**Premises.** A panel of area $A$ at $T_c$ carries condensate with saturation pressure $P_s(T_c)$. It faces an isotropic, collisionless, ideal Maxwellian gas at pressure $P$ and temperature $T_g\ge T_c$. Molecules leaving the panel reach $T_g$ at the walls before they return. Sticking and evaporation coefficients both equal $a$, independent of temperature. $S$ is the net volume removed per unit time, measured at $P,T_g$.

## 1. Net speed

The one-sided Maxwellian flux is $P/\sqrt{2\pi mkT_g}$. At equilibrium at $T_c$, evaporation balances sticking, so the panel emits $aP_s/\sqrt{2\pi mkT_c}$ per unit area. Multiplying the net rate by $kT_g/P$ gives

$$S=S_0\left(1-\frac{P_u}{P}\right),\quad S_0=aA\sqrt{\frac{kT_g}{2\pi m}}=\frac{aA\bar v}{4},\quad P_u=P_s(T_c)\sqrt{\frac{T_g}{T_c}}.$$

Here $\bar v=\sqrt{8kT_g/\pi m}$. Pumping stops at the ultimate pressure $P=P_u$, which is independent of $a$, $A$ and, at fixed $P_s$, of $m$.

## 2. Dimensional analysis

The eight quantities $S,A,m,kT_g,kT_c,P,P_s,a$ have three independent dimensions, hence five groups:

$$\frac{S}{A\sqrt{kT_g/m}},\quad \frac{P}{P_s},\quad \frac{T_g}{T_c},\quad a,\quad \frac{P_sA^{3/2}}{kT_c}.$$

The rate per area does not depend on $A$, so the last group drops out. Section 1 combines the second and third into $x=P/P_u$, with $S/S_0=1-1/x$.

## 3. Regimes

At fixed $x$ and $T_g$, $S\propto aA\,m^{-1/2}$ for small and large values alike, with $0<a\le1$. For the gas temperature, set $T_*=T_c(P/P_s)^2$ and $\tau=T_g/T_*$. Then $S=aA\sqrt{kT_*/2\pi m}\,(\sqrt\tau-\tau)$.

| Varied | Small | Large | Crossover |
|---|---|---|---|
| $P$ | $S/S_0=-1/x+1$ | $S/S_0=1-1/x$ | $S=S_0/2$ at $P=2P_u$ |
| $P_s$ | $S/S_0=1-P_u/P$ | $S/S_0=-P_u/P+1$ | $S=S_0/2$ at $P_u=P/2$ |
| $T_g$ | $S\propto\sqrt\tau-\tau$ | $S\propto-\tau+\sqrt\tau$ | maximum at $\tau=1/4$, zero at $\tau=1$ |

In each entry the first term leads and the second corrects it. Near the stop, $x=1+\delta$ gives $S/S_0=\delta-\delta^2+\dots$. Negative $S$ means release while condensate remains.

**Panel temperature.** Take the model $P_s=P_0e^{-\theta/T_c}$ with $\theta=E/k$ and constant $P_0$, $E$. Then

$$\frac{d\ln P_u}{d\ln T_c}=\frac{\theta}{T_c}-\frac12.$$

For $T_c\to0$, $S\to S_0$ with relative correction $-(P_0/P)\sqrt{T_g/T_c}\,e^{-\theta/T_c}$. At the warm end, $T_c=T_g(1-\epsilon)$ gives $P_u=P_s(T_g)[1-(\theta/T_g-\tfrac12)\epsilon+\dots]$.

The condition $P=rP_u$, with $z=\theta/T_c$, becomes

$$z-\tfrac12\ln z=\Lambda_r,\qquad \Lambda_r=\ln\!\left(\frac{rP_0}{P}\sqrt{\frac{T_g}{\theta}}\right).$$

On the cold branch $z>1/2$, one iteration for large $\Lambda_r$ gives $z=\Lambda_r+\tfrac12\ln\Lambda_r+\dots$. Here $r=1$ marks the stop and $r=2$ half speed.

## 4. Argon process gas on a 15 K panel

Given: $m=$ 39.95 amu, $T_g=$ 300 K, $P=$ 10⁻⁴ Pa, $A=$ 0.1 m². Assumed model parameters: $a=$ 0.8, $P_0=$ 10¹¹ Pa, $E=$ 80 meV.

The model gives:

- saturation pressure $P_s(T_c)$: 1.32 × 10⁻¹⁶ Pa
- ultimate pressure $P_u$: 5.91 × 10⁻¹⁶ Pa
- half-speed pressure $2P_u$: 1.18 × 10⁻¹⁵ Pa
- net speed $S$: 7.97 m³/s
- fractional loss of speed $1-S/S_0=P_u/P$: 5.91 × 10⁻¹²
- half-speed panel temperature at the given $P$: 25.46 K
- stopping panel temperature at the given $P$: 25.96 K

The panel is colder than both crossover temperatures. Since $T_g<T_*/4$, $S$ rises with $T_g$ at fixed $P$ and $T_c$.

Panel temperature $T_c$ is the varied parameter in the plot of $S/S_0$, with $P=$ 10⁻⁴ Pa, $T_g=$ 300 K, $P_0=$ 10¹¹ Pa and $E=$ 80 meV held fixed. The speed stays close to $S_0$ over most of the range, then drops steeply, passing half speed at 25.46 K and zero at 25.96 K. Above the stopping temperature $S$ is negative and the condensate is released.

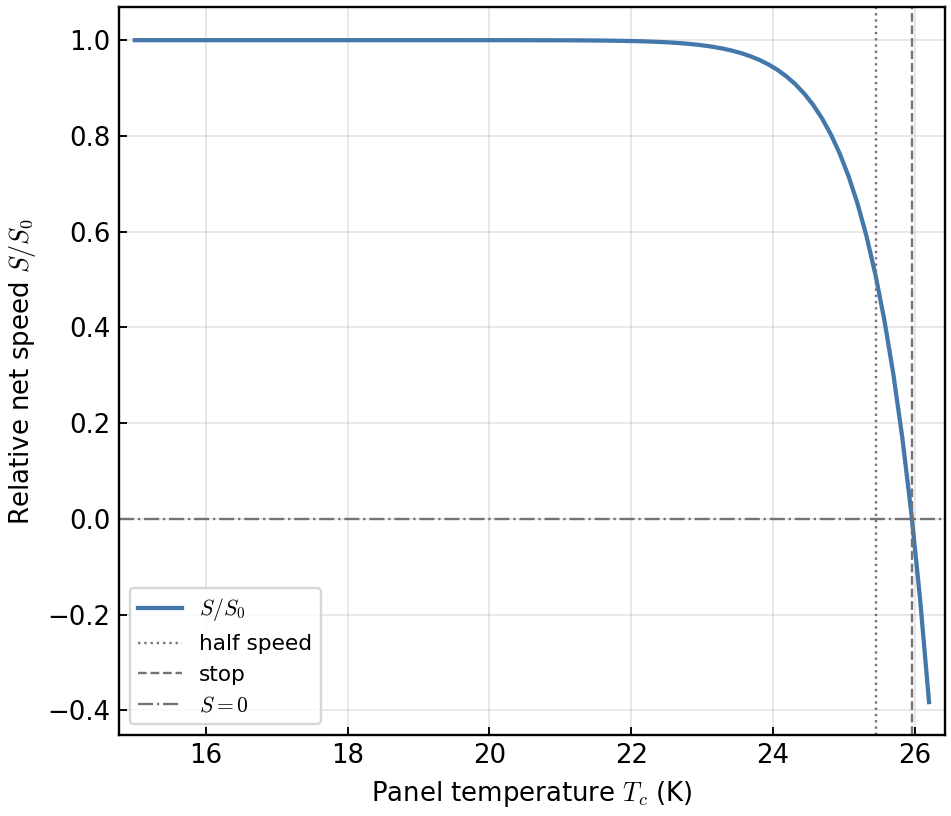

